# Spin-pairing energy of an $l^n$ shell

## Premises and conventions

I consider $n$ electrons in one open shell $l^n$ with $l\ge 1$ and $M=2l+1$ orbitals $m=-l,\dots,l$, all sharing one radial function $R(r)$. The Hamiltonian, restricted to this configuration, is

$$H=\sum_i h(i)+\sum_{i<j}\frac{e^2}{4\pi\varepsilon_0 r_{ij}} .$$

The one-electron operator $h$ is spin-independent. It contains the kinetic energy, the nuclear attraction, the interaction with closed shells and, for an ion in a crystal, the crystal field. Spin–orbit coupling is left out. Hence $H$ commutes with the total spin $\mathbf S$.

By $\bar E(S)$ I mean the average of the energy over all states of $l^n$ with total spin $S$. For a free ion this weights each term by its degeneracy $(2S+1)(2L+1)$. By $E_{\rm av}$ I mean the average over all states of $l^n$, and angle brackets denote the same overall average.

The Slater integrals are energies:

$$F^k=\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty \frac{r_<^k}{r_>^{k+1}}R(r)^2R(r')^2\,r^2r'^2\,dr\,dr' .$$

The integrand is nowhere negative, so $F^k>0$. With

$$c^k(m,m')=\sqrt{\frac{4\pi}{2k+1}}\int Y_{lm}^*\,Y_{k,m-m'}\,Y_{lm'}\,d\Omega ,$$

the direct and exchange integrals are

$$J(m,m')=\sum_k F^k c^k(m,m)\,c^k(m',m'),\qquad K(m,m')=\sum_k F^k[c^k(m,m')]^2 .$$

Parity and the triangle rule restrict $k$ to $0,2,\dots,2l$.

My claim is

$$\boxed{\bar E(S)=E_{\rm av}+D\left[\langle S(S+1)\rangle-S(S+1)\right]}$$

$$\boxed{D=\frac{(2l+1)^2}{4l(l+1)}\sum_{k>0}\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2F^k}$$

The coefficient $D$ contains no $n$; at fixed $F^k$ it is the same for every filling of the shell.

## Step 1: average over determinants of fixed $M_S$

A Slater determinant with $a$ spin-up and $b$ spin-down electrons has $n=a+b$ and $M_S=(a-b)/2$. Its diagonal energy is the sum of its $h_{mm}$, plus $J-K$ for each parallel pair, plus $J$ for each antiparallel pair.

I average this over all

$$W(a,b)=\binom{M}{a}\binom{M}{b}$$

determinants with the given $a$ and $b$. Every orbital is occupied equally often, so the one-electron part averages to $n\bar h$, where $\bar h$ is the mean of $h_{mm}$ over the shell. Every pair of distinct orbitals occurs equally often among the parallel pairs, and every combination $(m,m')$, including $m=m'$, occurs equally often among the antiparallel pairs. Define

$$P=\frac{1}{M(M-1)}\sum_{m\ne m'}(J-K),\qquad A=\frac1{M^2}\sum_{m,m'}J .$$

There are $ab$ antiparallel pairs and $n(n-1)/2-ab$ parallel ones. The mean determinant energy is therefore

$$\bar E_{\det}(a,b)=n\bar h+\frac{n(n-1)}2P+(A-P)\,ab. \tag{1}$$

## Step 2: from fixed $M_S$ to fixed $S$

The determinants of fixed $M_S$ span the whole space of that $M_S$, so the sum of their diagonal energies is the trace of $H$ there. Each spin multiplet with $S'\ge |M_S|$ contributes one state to this space, and its energy does not depend on $M_S$. Subtracting the trace at $M_S=S+1$ from the trace at $M_S=S$ leaves the multiplets of spin $S$ alone.

For $M_S=S\ge0$ I set $a=n/2+S$ and $b=n/2-S$. Raising $M_S$ by one changes $(a,b)$ into $(a+1,b-1)$. The first two terms in (1) are common to both traces, so I need the average

$$X=\frac{W(a,b)\,ab-W(a+1,b-1)\,(a+1)(b-1)}{W(a,b)-W(a+1,b-1)} .$$

The ratio of the binomial products is

$$\frac{W(a+1,b-1)}{W(a,b)}=\frac{(M-a)\,b}{(a+1)(M-b+1)} .$$

It vanishes when $a=M$ or $b=0$, as it must at the largest spin. I multiply the numerator and denominator of $X$ by $(a+1)(M-b+1)/W(a,b)$. The denominator becomes

$$(a+1)(M-b+1)-b(M-a)=(M+1)(a-b+1),$$

and the numerator becomes

$$b(a+1)\left[a(M-b+1)-(M-a)(b-1)\right]=M\,b(a+1)(a-b+1).$$

The factor $a-b+1=2S+1$ is positive and cancels:

$$X=\frac{M}{M+1}\,b(a+1)=\frac{M}{M+1}\left[\frac{n(n+2)}4-S(S+1)\right].$$

Hence

$$\bar E(S)=n\bar h+\frac{n(n-1)}2P+\frac{M(A-P)}{M+1}\left[\frac{n(n+2)}4-S(S+1)\right]. \tag{2}$$

At fixed $n$ the mean energy is linear in $S(S+1)$, with slope $-D$ and

$$D=\frac{M}{M+1}(A-P). \tag{3}$$

Averaging (2) over all states of the configuration gives $E_{\rm av}$ on the left and replaces $S(S+1)$ by $\langle S(S+1)\rangle$ on the right. Subtracting the two equations gives the first boxed formula.

## Step 3: the overall spin average

Within a multiplet the mean of $M_S^2$ is $S(S+1)/3$, so $\langle S(S+1)\rangle=3\langle M_S^2\rangle$. I evaluate the latter over all determinants. Let $\sigma=\pm1$ label the spin of a spin-orbital. Over ordered pairs of distinct spin-orbitals, $\sum\sigma\sigma'=(\sum\sigma)^2-2M=-2M$, so the mean of $\sigma\sigma'$ is $-1/(2M-1)$. Therefore

$$\langle M_S^2\rangle=\frac14\left[n-\frac{n(n-1)}{2M-1}\right],$$

$$\langle S(S+1)\rangle=\frac{3n(4l+2-n)}{4(4l+1)} .$$

## Step 4: the Slater integrals in $D$

**Direct part.** The sum $\sum_m|Y_{lm}|^2$ is independent of angle and hence orthogonal to $Y_{k0}$ for $k>0$. So $\sum_m c^k(m,m)=0$ for $k>0$. Since $c^0(m,m)=1$, I get $A=F^0$.

**Exchange part.** The angular integral in $3j$ symbols is

$$c^k(m,m')=(-1)^m(2l+1)\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}\begin{pmatrix}l&k&l\\-m&m-m'&m'\end{pmatrix}.$$

Orthogonality of the $3j$ symbols makes the sum over $m'$ of the last factor squared equal to $1/(2l+1)$. Thus

$$\sum_{m'}[c^k(m,m')]^2=(2l+1)\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2 .$$

For $k=0$ the right side is 1. Writing

$$\Sigma=\sum_{k>0}\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2F^k,$$

I sum over $m$ as well and find $\sum_{m,m'}K=MF^0+M^2\Sigma$.

**Parallel pairs.** Because $J(m,m)=K(m,m)$, the restriction $m\ne m'$ in $P$ can be dropped from the sum:

$$P=\frac{M^2F^0-MF^0-M^2\Sigma}{M(M-1)}=F^0-\frac{M}{M-1}\Sigma .$$

With $M-1=2l$ and $M+1=2l+2$, equation (3) gives

$$D=\frac{M^2}{(M-1)(M+1)}\Sigma=\frac{(2l+1)^2}{4l(l+1)}\Sigma ,$$

which is the second boxed formula.

**Hund's first rule on average.** The $k=2$ symbol is nonzero for $l\ge1$ and every $F^k$ is positive, so $D>0$. For neighbouring spins that both occur in $l^n$,

$$\bar E(S)-\bar E(S+1)=2(S+1)D>0 .$$

The mean energy falls with each increase of the spin.

Step 2 gives the mean energy of each spin, plotted here for an $f$ shell ($l=3$) relative to $E_{\rm av}$ and in units of $D$, with the spin average from Step 3; $S_m$ is the highest spin that occurs for a given $n$. At each filling the highest spin has the lowest mean energy. It lies furthest below the average at half filling, $n=7$, where the plotted value is −12.9.

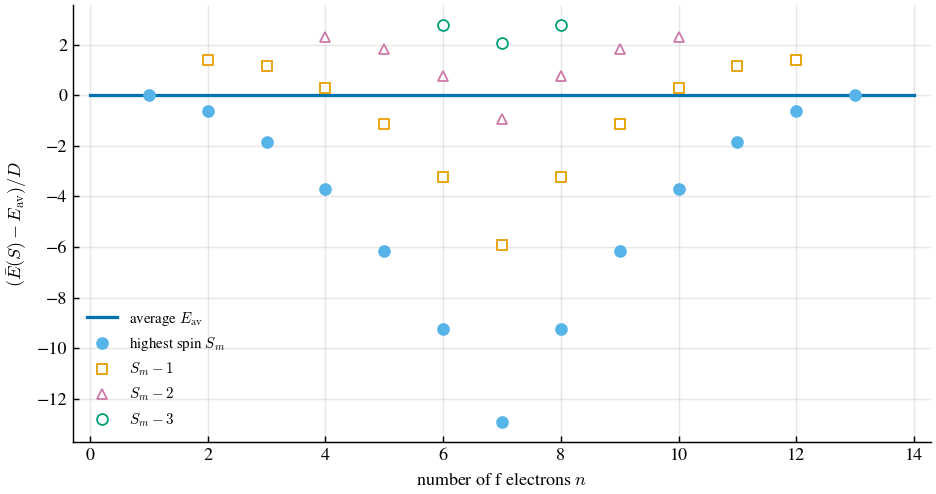

## Step 5: $p$ and $d$ shells, and a check on $p^3$

For $p$ electrons the squared symbol with $k=2$ is $2/15$. For $d$ electrons those with $k=2$ and $k=4$ are both $2/35$. Hence

$$D_p=\frac{3}{20}F^2,\qquad D_d=\frac{5}{84}(F^2+F^4).$$

With the Racah parameters $B=F^2/49-5F^4/441$ and $C=5F^4/63$, inversion gives $F^2=49B+7C$ and $F^4=63C/5$, so

$$D_d=\frac{35}{12}B+\frac76C .$$

I check the $p$ result on $p^3$ by diagonal sums. Let $f=F^2/25$, and drop $3\bar h+3F^0$, which is common to all terms. The integrals needed are

- $J(1,1)=J(1,-1)=f$ and $J(\pm1,0)=-2f$;
- $K(\pm1,0)=3f$ and $K(1,-1)=6f$.

The steps are:

1. The determinant $(1^+,0^+,-1^+)$ is the ${}^4S$ state with $M_S=3/2$. Its energy is $-3f-12f=-15f$.
2. The determinant $(1^+,1^-,0^+)$ is alone at $M_L=2$, $M_S=1/2$, so it gives $E({}^2D)=f-4f-3f=-6f$.
3. At $M_L=0$, $M_S=1/2$ there are three determinants, with the spin-down electron in $m=1$, $0$ or $-1$. Their energies $-6f$, $-9f$ and $-6f$ sum to $-21f$. This space holds one state each of ${}^4S$, ${}^2D$ and ${}^2P$, so $E({}^2P)=0$.

The doublet mean is $[5(-6f)+3\cdot0]/8=-15f/4$. It lies $45f/4=9F^2/20$ above the quartet. The general formula gives $2(1/2+1)D_p=3D_p=9F^2/20$, in agreement.

## Numerical illustration: $4f^8\to4f^7\,5d$ in CaF$_2$

I take a model lanthanide ion with a $4f^8$ shell in a CaF$_2$ gate-insulator layer and excite one $4f$ electron to $5d$ at fixed nuclei. The initial state has $S=3$. I compare two sets of final states, $4f^7(S')5d$ with core spin $S'=7/2$ and $S'=5/2$. Adding the spin of the $5d$ electron gives total spins 4 and 3 in the first set, and 3 and 2 in the second. Both sets thus contain states with the initial spin.

I average the energy over each complete set: all $4f^7$ states of spin $S'$ combined with all ten $5d$ spin-orbitals. The $4f$ and $5d$ orbitals are taken as atomic, with the same radial functions in both sets. Three contributions then drop out of the difference:

- The crystal field on the $4f$ electrons enters through $7\bar h$, which does not depend on $S'$.
- The one-electron energy of the $5d$ electron, crystal field included, averages to the same value in both sets.
- The $4f$–$5d$ interaction, summed over all $5d$ spin-orbitals, is that of a $4f$ electron with a filled $d$ shell. This is rotationally invariant and spin-independent, hence one constant per $4f$ electron.

What remains is the spin-pairing energy of the core. The mean transition energies from the common initial state differ by

$$\Delta=\bar E(4f^7,S'=5/2)-\bar E(4f^7,S'=7/2)=2\left(\frac52+1\right)D_f=7D_f .$$

For $l=3$ the coefficients of $F^2$, $F^4$ and $F^6$ in $D_f$ are 0.03889, 0.02652 and 0.03399. I use the assumed Slater integrals $F^2=$ 11 eV, $F^4=$ 8 eV and $F^6=$ 6 eV for the $4f^7$ core. They give

$D_f=$ 0.844 eV and $\Delta=7D_f=$ 5.91 eV.

In this model, the mean $4f\to5d$ transition energy to the set with core spin $5/2$ lies 5.91 eV above the mean to the set with core spin $7/2$.